# Rydberg dipole elements: what does using one Kepler orbit for two states cost?

## Question

I am estimating blackbody transfer rates $n\mathrm S\to n'\mathrm P$ in sodium, taking the radial matrix element as a Fourier component of a Kepler orbit. The formula contains a single orbit with quantum number $n_c$, although my two states have different energies. Where is that assumed, what is the first correction, and how much does it change the rates?

## Answer

If the orbit lies midway between the states, the first correction to the matrix element is a length independent of $n_c$. It is of relative order $1/n_c^2$, except near zeros of the leading term $n_c^2m_2$ in (2) below.

I use atomic units, core charge 1 and no spin. The potential is $-1/r$ outside a core of fixed size, which sets the quantum defects. The energies are $-1/(2\nu^2)$ and $-1/(2\nu'^2)$, with $\nu=n-\delta_S$ and $\nu'=n'-\delta_P$. The reduced radial functions are positive at large $r$, and $R=\int u_S\,r\,u_P\,dr$. Put

$$s=\nu'-\nu,\qquad n_c=\tfrac12(\nu+\nu'),$$

and take $n_c$ large at fixed $s$.

### Where the assumption enters

Write both functions in WKB form, with phases counted from the outer turning points, and keep the part of their product that contains the phase difference. The one-orbit assumption enters twice: both amplitudes are evaluated on the same orbit, and the phase difference is linearised in $\nu$ and $l$.

That orbit has angular momentum $l_c=1$, the mean of $l+\tfrac12$, so its eccentricity obeys $e^2=1-1/n_c^2$. Count the eccentric anomaly $\xi$, the mean anomaly $M=\xi+e\sin\xi$ and the polar angle $\varphi$ from the outer turning point. The phase difference becomes $sM-\varphi$, and

$$R_K=\frac1\pi\int_0^\pi r\cos(sM-\varphi)\,dM,$$

with $r\cos\varphi=n_c^2(e+\cos\xi)$ and $r\sin\varphi=n_c\sin\xi$. Integration by parts gives

$$R_K=-\frac{n_c^2}{s}\left[\mathbf J'_{-s}(es)+\sqrt{e^{-2}-1}\left(\mathbf J_{-s}(es)-\frac{\sin\pi s}{\pi s}\right)+(1-e)\frac{\sin\pi s}{\pi}\right].\tag{1}$$

Here $\mathbf J_{-s}(z)=\pi^{-1}\int_0^\pi\cos(s\xi+z\sin\xi)\,d\xi$ is the Anger function, equal to $(-1)^sJ_s(z)$ for integer $s$. As $s\to0$, $R_K\to\tfrac32n_c^2e$.

To expand (1), define $w=1+\cos\xi$ and

$$m_k=\frac1{2\pi}\int_{-\pi}^{\pi}w^k e^{-is(\xi+\sin\xi)}\,d\xi .$$

Then $m_0=\mathbf J_{-s}(s)$, $m_1=\sin(\pi s)/(\pi s)$, $m_2=-\mathbf J'_{-s}(s)/s$ and $\mathbf J''_{-s}(s)=m_2-2m_1$, so

$$R_K=n_c^2m_2+n_c\frac{m_1-m_0}{s}+\frac{m_2-3m_1}{2}+O(n_c^{-1}).\tag{2}$$

### Dropping it

In momentum space we can keep both energies and dispense with WKB functions, so the correction found will include the error of the WKB step. With $p=-i\,d/dr$, the $l=0$ equation is $r(p^2+\nu^{-2})u_\nu=2u_\nu$. Fourier transformation turns $r$ into $i\,d/dp$, and the normalised solution is

$$f_\nu(p)=\sqrt{\frac{2\nu}{\pi}}\;\frac{\exp(-2i\nu\arctan\nu p)}{1+\nu^2p^2}.$$

This continues $u_\nu$ to $r<0$, where it decays from $u_\nu(0)=\sin(\pi\nu)/(\pi\nu^{3/2})$ over a length of order one. In that tail and in the core region the amplitude is $O(n_c^{-3/2})$, so they hold a fraction $O(n_c^{-3})$ of the norm. Since $R=O(n_c^2)$, they change $R$ by at most $O(n_c^{-1})$, normalisation included, which is beyond the order sought.

The P function follows from the Coulomb ladder operator:

$$u_P=\frac{(d/dr+1-1/r)\,u_{\nu'}}{\sqrt{1-\nu'^{-2}}}.$$

Since $i\,df_\nu/dp=\rho\,(1-ip)f_\nu$ with $\rho=2/(p^2+\nu^{-2})$, letting $r$ act to the left gives

$$R=\frac1{\sqrt{1-\nu'^{-2}}}\int_{-\infty}^{\infty}f_\nu^*\left[\rho\,(1+ip)^2-1\right]f_{\nu'}\,dp.\tag{3}$$

Substitute $\nu=n_c-s/2$, $\nu'=n_c+s/2$ and $p=\tan(\xi/2)/n_c$. The phase of $f_\nu^*f_{\nu'}$ becomes

$$-s(\xi+\sin\xi)+\frac{s^3\sin^3\xi}{12n_c^2}+\dots$$

Expanding the amplitudes too,

$$R=\frac1{2\pi}\int_{-\pi}^{\pi}\left(n_c^2w^2+n_cA_1+A_2\right)e^{-is(\xi+\sin\xi)}\,d\xi+O(n_c^{-1}),$$

$$A_1=2iw\sin\xi-\tfrac12sw^3,$$

$$A_2=w^2\left[\frac{s^2}{8}(4w^2-9w+3)+\frac{is^3}{12}\sin^3\xi-is\sin\xi+\frac32\right]-3w .$$

Under this integral, integration by parts replaces $iswF$ by $dF/d\xi$ for any smooth $F$ vanishing at $\pm\pi$. That removes the sines and also yields

$$s^2m_{k+3}=(k+2)\left[(k+1)m_{k+1}-(2k+1)m_k\right],\qquad k\ge0.$$

The $A_1$ term integrates to $(m_1-m_0)/s$, so the first two terms of (2) are reproduced. The $A_2$ term gives

$$\frac{s^2}{24}(4m_4-m_3-11m_2)-\frac{m_2}{2}=\frac{m_2}{2}+\frac{m_0-19m_1}{12}-\frac{11}{24}s^2m_2 .$$

Subtracting (2) leaves $R-R_K=\Delta R+O(n_c^{-1})$, with

$$\boxed{\Delta R=\frac{11}{24}\,s\,\mathbf J'_{-s}(s)+\frac1{12}\left[\mathbf J_{-s}(s)-\frac{\sin\pi s}{\pi s}\right]}$$

This length is independent of $n_c$, even in $s$, and zero at $s=0$. Putting the initial state's $\nu$ in place of $n_c$ in (1) would instead shift $R_K$ by $-s\,n_cm_2$ to leading order, one power of $n_c$ higher.

### Size in the blackbody rates

In isotropic Planck radiation, the electric-dipole rate of absorption or stimulated emission, summed over the P sublevels, is

$$W=\frac43\,\frac{\alpha^3\omega^3R^2}{\exp(\omega/k_BT)-1},\qquad\omega=\tfrac12\left|\nu^{-2}-\nu'^{-2}\right|,$$

where $\alpha$ is the fine-structure constant. The first correction to the rate $W_K$ computed from (1) is therefore $\Delta W/W_K=2\Delta R/R_K$.

Model sodium by the assumed, energy-independent defects $\delta_S$ = 1.35 and $\delta_P$ = 0.85; the numbers below belong to this model. Then $\Delta R$ is −0.147 Bohr radii for $|s|=\tfrac12$ and 0.146 for $|s|=\tfrac32$. For the 20S state at 300 K, the last three columns give relative changes of $W_K$:

| Final state | $s$ | $W_K$ (s⁻¹) | From $\Delta R$ (%) | From integrating (3) numerically (%) | From using $\nu$ for $n_c$ (%) |
|---|---|---|---|---|---|
| 18P | -1.5 | 2630 | −0.628 | −0.653 | 17.9 |
| 19P | -0.5 | 1.67 × 10⁴ | −0.0808 | −0.0819 | 5.62 |
| 20P | 0.5 | 1.75 × 10⁴ | −0.0730 | −0.0720 | −5.13 |
| 21P | 1.5 | 2230 | −0.544 | −0.519 | −14.7 |

The correction lowers each of these rates by less than one percent, and their sum, 3.91 × 10⁴ s⁻¹, by 0.14 %. Using the initial state's orbit in place of the mean orbit changes each rate by more than ten times its correction.

How does the error of the mean orbit depend on $s$, and how well does the first correction capture it? The curve is $\Delta R$, which is independent of $n_c$, even in $s$ and zero at $s=0$, and changes sign between $|s|=\tfrac12$ and $|s|=\tfrac32$. The points are the full difference $R-R_K$, from integrating (3) numerically and subtracting (1), for the four transitions from 20S in the table; their largest departure from the curve is 4.5 % of $\Delta R$.

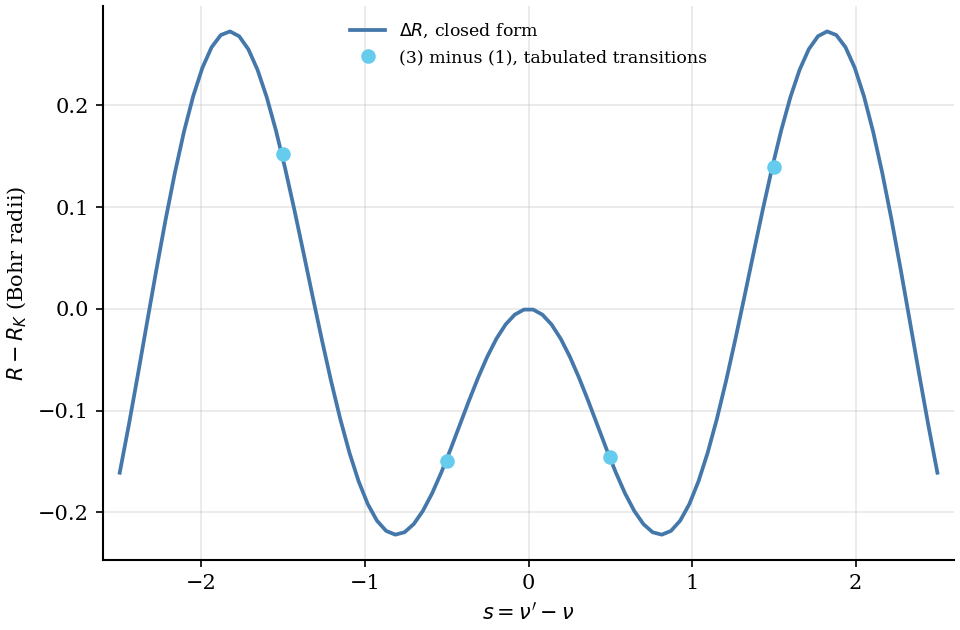

